# Three frozen orbitals for a broken Si–H bond

A two-orbital model describes silyl and hydrogen at infinite separation, with zero hopping $t$. In restricted Hartree–Fock (RHF), both electrons occupy one orbital with weight $x$ on Si. Relative to the neutral pair, the energy is

$$E(x)=b\,x^2+a\,(1-x)^2,$$

where $a$ and $b$ are the costs of forming Si⁺ H⁻ and Si⁻ H⁺. Here $b$ is fixed and $a$ is varied; only the magenta case uses rough silyl–hydrogen data.

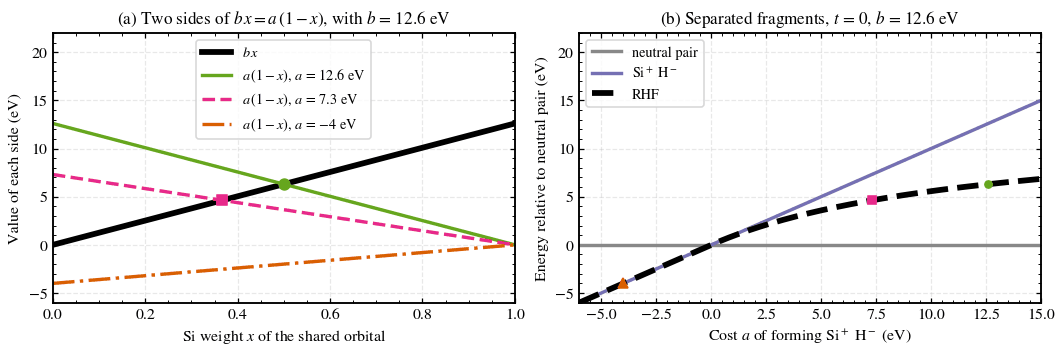

## Exercise

Instead of reoptimizing the orbital for each $a$, you may use one of three frozen orbitals:

- **P:** $x=0$
- **Q:** $x$ at the magenta square in panel (a)
- **R:** $x$ at the green circle in panel (a)

Over the range of $a$ in panel (b), where does each give the lowest energy? How far above RHF is the best choice at the first changeover? Check that value in panel (b).

## Solution

The markers give $x_Q\approx0.37$ and $x_R=0.50$. Completing the square,

$$E(x)=E(x_0)+(a+b)(x-x_0)^2,\qquad x_0=\frac{a}{a+b}.$$

Since $a+b>0$ throughout the plotted range, the frozen orbital closest to $x_0$ wins. Changeovers therefore occur when $x_0$ is midway between neighbouring choices, at 0.185 and 0.435. With $a=b\,x_0/(1-x_0)$:

- P/Q: $a=12.6\times0.185/0.815\approx2.9$ eV
- Q/R: $a=12.6\times0.435/0.565\approx9.7$ eV

P is best below 2.9 eV, Q between the two values, and R above 9.7 eV. For negative $a$, $x_0$ lies below the allowed range, so P is the RHF solution itself.

At the first changeover, the excess is $(2.9+12.6)\times0.185^2\approx0.5$ eV. P's energy is $a$, the blue line in panel (b), so this excess is the vertical gap down to the dashed curve at $a\approx2.9$ eV.

"Best" here ranks only closed-shell determinants: for every positive $a$, the grey neutral pair lies lower still.